# Harmonic modes in the high-temperature entropy of GaAs: the assumption and its first correction

At high temperature the vibrational heat capacity and entropy of a solid, per mole of atoms, are

$$C_V=3R\left[1-\frac{\langle x^2\rangle}{12}+\dots\right],\qquad S=3R\left[1-\langle\ln x\rangle+\frac{\langle x^2\rangle}{24}+\dots\right],\qquad x=\frac{h\nu}{kT}.$$

Both rest on the assumption that every mode is harmonic: its potential is a parabola and its frequency $\nu$ is a constant. This page drops that assumption, derives the first correction and evaluates it for a model of GaAs at 900 K.

**Conventions.** Angle brackets $\langle\dots\rangle$ around functions of $x$ are averages over the modes. The three uniform translations are left out; their share of the $3N$ modes vanishes for large $N$. Energies are counted from the minimum of the potential, the volume is fixed, and $R=N_Ak$. One mole of GaAs formula units holds two moles of atoms, so its functions are twice those given per mole of atoms.

## Where the assumption enters

A harmonic mode has the levels $h\nu(n+\tfrac12)$. Because they are equally spaced, the partition function is a geometric series:

$$z=\sum_{n=0}^{\infty}e^{-x(n+1/2)}=\frac{1}{2\sinh(x/2)}.$$

This is the first use of the assumption. The free energy of the mode follows, and for $x<2\pi$ it can be expanded:

$$f=kT\ln\!\left(2\sinh\frac x2\right)=kT\left[\ln x+\frac{x^2}{24}-\frac{x^4}{2880}+\dots\right].$$

The second use comes with the derivative $s=-\partial f/\partial T$. With $\nu$ constant, $x$ is proportional to $1/T$, so $T\,\partial x/\partial T=-x$ and

$$s=k\left[1-\ln x+\frac{x^2}{24}+\dots\right],\qquad c=T\frac{\partial s}{\partial T}=k\left[1-\frac{x^2}{12}+\dots\right].$$

Summing over the $3N_A$ modes of a mole of atoms gives the two formulas at the top. The leading entropy contains the frequencies through $\langle\ln x\rangle$, that is, through their geometric mean $\nu_g$:

$$S\simeq 3R\left[1+\ln\frac{kT}{h\nu_g}\right],\qquad \ln\nu_g=\langle\ln\nu\rangle .$$

The terms in $\langle x^2\rangle$ are quantum corrections to classical harmonic motion. They fall as $1/T^2$. The correction derived next belongs to classical motion itself and grows with $T$.

## The first correction for any solid

Expand the potential energy about its minimum by degree in the displacements:

$$U=U_2+U_3+U_4+\dots$$

The harmonic result keeps $U_2$. In classical statistics the momenta contribute the same factor with and without the higher terms, so the change lies in the configuration integral. Let $\langle\dots\rangle_0$ be the thermal average with the weight $e^{-U_2/kT}$. Then

$$\frac{Z}{Z_0}=\left\langle e^{-(U_3+U_4)/kT}\right\rangle_0
=1-\frac{\langle U_4\rangle_0}{kT}+\frac{\langle U_3^2\rangle_0}{2(kT)^2}+\dots$$

The term linear in $U_3$ is absent, since an odd polynomial averages to zero over a Gaussian. With $F=-kT\ln Z$ the correction to the free energy is

$$F_1=\langle U_4\rangle_0-\frac{\langle U_3^2\rangle_0}{2kT}.$$

Its temperature dependence follows from counting powers. Under the Gaussian weight each displacement scales as $\sqrt{kT}$. Hence $\langle U_4\rangle_0\propto T^2$ and $\langle U_3^2\rangle_0\propto T^3$, and both parts of $F_1$ are proportional to $T^2$. Terms of fifth and sixth degree in $U$ enter $F$ from order $T^3$ on. Writing $F_1=-AT^2$ gives

$$S_1=-\frac{\partial F_1}{\partial T}=2AT,\qquad C_1=T\frac{\partial S_1}{\partial T}=2AT .$$

**To first order, anharmonicity at fixed volume changes the entropy and the heat capacity by the same amount, and that amount is linear in $T$.** This holds for coupled modes too, because the power counting did not use their independence.

## The sign: one mode

Take one mode with coordinate $q$ and potential

$$u(q)=\tfrac12\kappa q^2+c_3q^3+c_4q^4 .$$

The Gaussian moments are $\langle q^4\rangle_0=3(kT/\kappa)^2$ and $\langle q^6\rangle_0=15(kT/\kappa)^3$. Therefore

$$f_1=(kT)^2\left[\frac{3c_4}{\kappa^2}-\frac{15c_3^2}{2\kappa^3}\right].$$

The cubic term lowers the free energy whatever the sign of $c_3$, and so raises the entropy. A positive quartic term narrows the well at large displacement and lowers the entropy. The sign of the total is that of a competition, and it needs both coefficients.

## A potential that fixes both coefficients

A Morse potential of depth $D$ ties the cubic and the quartic coefficient to each other:

$$u(q)=D\left(1-e^{-bq}\right)^2=D\left[b^2q^2-b^3q^3+\tfrac{7}{12}b^4q^4+\dots\right].$$

Comparison with the general form gives $\kappa=2Db^2$, $c_3=-Db^3$ and $c_4=\tfrac{7}{12}Db^4$. Inserting these,

$$f_1=\frac{(kT)^2}{D}\left[\frac{7}{16}-\frac{15}{16}\right]=-\frac{(kT)^2}{2D}.$$

The cubic term wins. The range parameter $b$ and the mass have dropped out, and with them the frequency. If all modes are independent and have the same $D$, the sum over $3N_A$ modes is a multiplication:

$$F_1=-\frac{3RT}{2}\,\frac{kT}{D},\qquad S_1=C_1=3R\,\frac{kT}{D}.$$

The corrected formulas are then

$$C_V=3R\left[1-\frac{\langle x^2\rangle}{12}+\frac{kT}{D}+\dots\right],\qquad
S=3R\left[1-\langle\ln x\rangle+\frac{\langle x^2\rangle}{24}+\frac{kT}{D}+\dots\right].$$

### The same result from the levels

The derivation above was classical, while the harmonic part is kept with its quantum terms. The Morse levels show that adding the two is consistent. The bound levels are

$$E_n=h\nu\left(n+\tfrac12\right)-\frac{(h\nu)^2}{4D}\left(n+\tfrac12\right)^2 .$$

To first order in $1/D$, the free energy changes by the harmonic thermal average of the second term. For a harmonic mode that average is

$$\left\langle\left(n+\tfrac12\right)^2\right\rangle_0=\frac12\coth^2\frac x2-\frac14=\frac{2}{x^2}+\frac1{12}+\frac{x^2}{120}+\dots$$

so that

$$f_1=-\frac{(kT)^2}{2D}-\frac{(h\nu)^2}{48D}-\frac{(h\nu)^2x^2}{480D}+\dots$$

The first term is the classical result. The second does not depend on temperature, so it adds nothing to the entropy or the heat capacity. The third changes the entropy:

$$s_1=k\,\frac{kT}{D}\left[1-\frac{x^4}{240}+\dots\right].$$

In the entropy, the mixed quantum and anharmonic term thus starts at relative order $x^4$.

## Size for GaAs at 900 K

The primitive cell of GaAs has two atoms and therefore six branches, three optical and three acoustic. The model gives each branch a single frequency:

- two transverse optical branches at 271 cm⁻¹ and one longitudinal optical branch at 293 cm⁻¹ (compiled values, Peng Han 2011, temperature not stated);
- three acoustic branches at an assumed 120 cm⁻¹;
- for every mode a Morse potential with an assumed depth $D$ of 4 eV.

For a wavenumber $\tilde\nu$ the variable is $x=hc\tilde\nu/kT$. At 900 K this gives $x$ = 0.433 for the transverse optical, 0.468 for the longitudinal optical and 0.192 for the acoustic branches. The averages are $\langle x^2\rangle$ = 0.118 and $\langle\ln x\rangle$ = −1.23. The anharmonic parameter $kT/D$ is 0.0194.

| Term, in units of $3R$ | in $C_V$ | in $S$ |
|---|---|---|
| leading harmonic | 1 | 2.23 |
| quantum, from $\langle x^2\rangle$ | −0.00979 | 0.00490 |
| anharmonic, $kT/D$ | 0.0194 | 0.0194 |

In molar units the anharmonic term is 0.484 J/(mol K) per mole of atoms, in the heat capacity and in the entropy alike. The harmonic entropy of the same model is 55.8 J/(mol K), so the correction raises it by 0.867 %.

Three consequences follow for this model.

**The anharmonic term is the larger correction.** It exceeds the quantum term in both columns. A calculation that keeps $\langle x^2\rangle$ and omits $kT/D$ retains the smaller of the two corrections.

**The heat capacity lies above $3R$.** The quantum term is negative and the anharmonic term positive, and the sum of the two is 0.00959 in units of $3R$. They cancel at the temperature

$$T^*=\left[\frac{D\,\langle(h\nu)^2\rangle}{12k^3}\right]^{1/3},$$

which is 717 K here. To the order written, $C_V$ is below $3R$ for $T<T^*$ and above it for $T>T^*$.

How does the anharmonic term change the course of the heat capacity with temperature? The plot shows $C_V/3R$ to the order written, with and without $kT/D$, for the model's fixed branch frequencies and $D$ = 4 eV. The harmonic curve approaches $3R$ from below, while the corrected curve crosses it at $T^*$ and keeps rising.

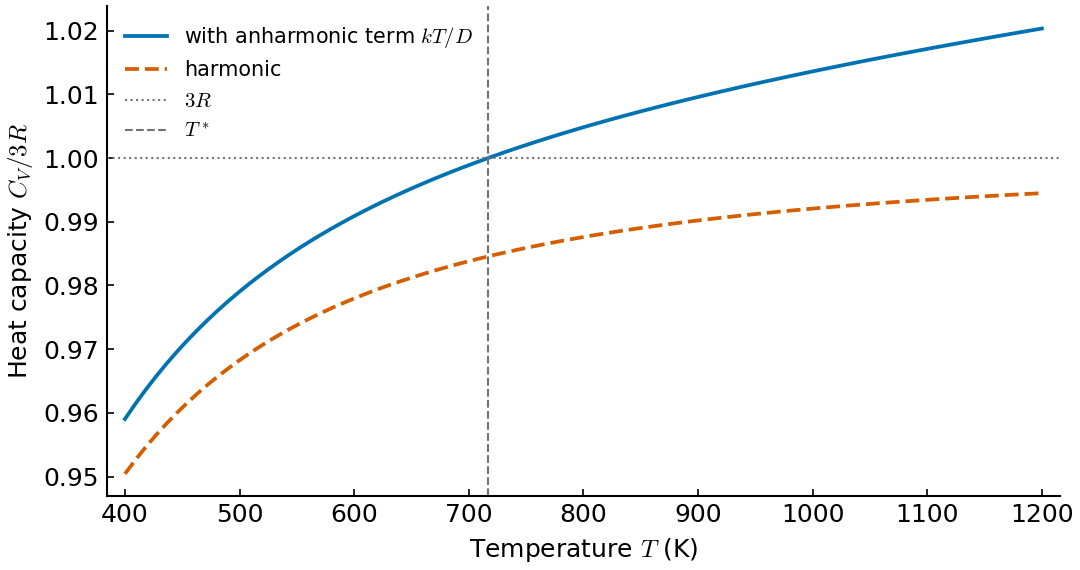

**The ranking depends on the assumed depth.** At 900 K the two corrections to $C_V$ have equal size when $D=12kT/\langle x^2\rangle$, which is 7.92 eV. For a smaller depth the anharmonic term is the larger one; for a greater depth the quantum term is.

### Test of the first order

The Morse levels also give the functions without an expansion in $1/D$. Take one transverse optical mode and sum over its levels from $n=0$ to $n$ = 200, all of them bound. Subtracting the full harmonic functions of the same $\nu$ leaves an anharmonic part of 0.0210 $k$ in the heat capacity and 0.0201 $k$ in the entropy. The first-order value is 0.0194 $k$ for both. The sums exceed it by 8.1 % and 3.9 %, respectively.

## Can a shifted frequency absorb the correction?

For the entropy and the free energy it can, but the two need different shifts. Keep their leading harmonic expressions and ask which geometric-mean frequency makes each of them right. For the entropy,

$$3R\left[1+\ln\frac{kT}{h\nu_S}\right]=3R\left[1+\ln\frac{kT}{h\nu_g}+\frac{kT}{D}\right]
\quad\Rightarrow\quad \nu_S=\nu_g\,e^{-kT/D}.$$

For the free energy,

$$3RT\ln\frac{h\nu_F}{kT}=3RT\left[\ln\frac{h\nu_g}{kT}-\frac{kT}{2D}\right]
\quad\Rightarrow\quad \nu_F=\nu_g\,e^{-kT/2D}.$$

The exponents differ by a factor of two. In the model, $\nu_g$ corresponds to 182.7 cm⁻¹, $\nu_S$ to 179.2 cm⁻¹ and $\nu_F$ to 180.9 cm⁻¹. A frequency fitted to the entropy and then inserted into the free energy doubles the anharmonic part of $F$.

The heat capacity needs the same care. The leading harmonic $C_V$ is $3R$ for any frequency, so inserting $\nu_S$ there gives no correction. Differentiating the entropy with the temperature dependence of $\nu_S$ included gives the right one:

$$T\frac{\partial}{\partial T}\,3R\left[1+\ln\frac{kT}{h\nu_g}+\frac{kT}{D}\right]=3R\left[1+\frac{kT}{D}\right].$$

## What it does to a gas–solid equilibrium

Consider the decomposition

$$\mathrm{GaAs(s)}\rightleftharpoons\mathrm{Ga(g)}+\tfrac12\,\mathrm{As_2(g)},\qquad \ln K=-\frac{\Delta G^\circ}{RT}.$$

The gas functions are left as they are. The model parameters $D$ and $\nu$ do not depend on volume, so $F_1$ adds no pressure and is also the change of the Gibbs energy. Per mole of formula units, with six modes per cell,

$$G_1=-3RT\,\frac{kT}{D},\qquad S_1=6R\,\frac{kT}{D},\qquad H_1=G_1+TS_1=+3RT\,\frac{kT}{D}.$$

How much $K$ changes depends on which energy of reaction is held fixed.

1. **The energy from the potential minimum is given.** The solid's Gibbs energy changes by $G_1$, and $K$ is multiplied by $e^{G_1/RT}=e^{-3kT/D}$, which is 0.943.
2. **The reaction enthalpy at $T$ is given.** It already contains $H_1$. The entropy of the solid remains to be corrected, and $K$ is multiplied by $e^{-S_1/R}=e^{-6kT/D}$, which is 0.890.

In both cases the harmonic solid is too unstable and its predicted $K$ too large. The second factor is the square of the first, because in the first case the rise in enthalpy offsets half of the entropy term.

## Summary

- The harmonic assumption enters twice: in the equal level spacing that makes the partition function a geometric series, and in the constant $\nu$ when $F$ is differentiated.
- Without it, the first classical correction to $F$ at fixed volume is proportional to $T^2$, and $S_1=C_1\propto T$.
- For independent Morse modes of common depth $D$, the correction is $+3R\,kT/D$ per mole of atoms in both functions.
- For the GaAs model at 900 K with the assumed depth of 4 eV, it is 1.94 % of $3R$. The value scales as $1/D$ and belongs to the model.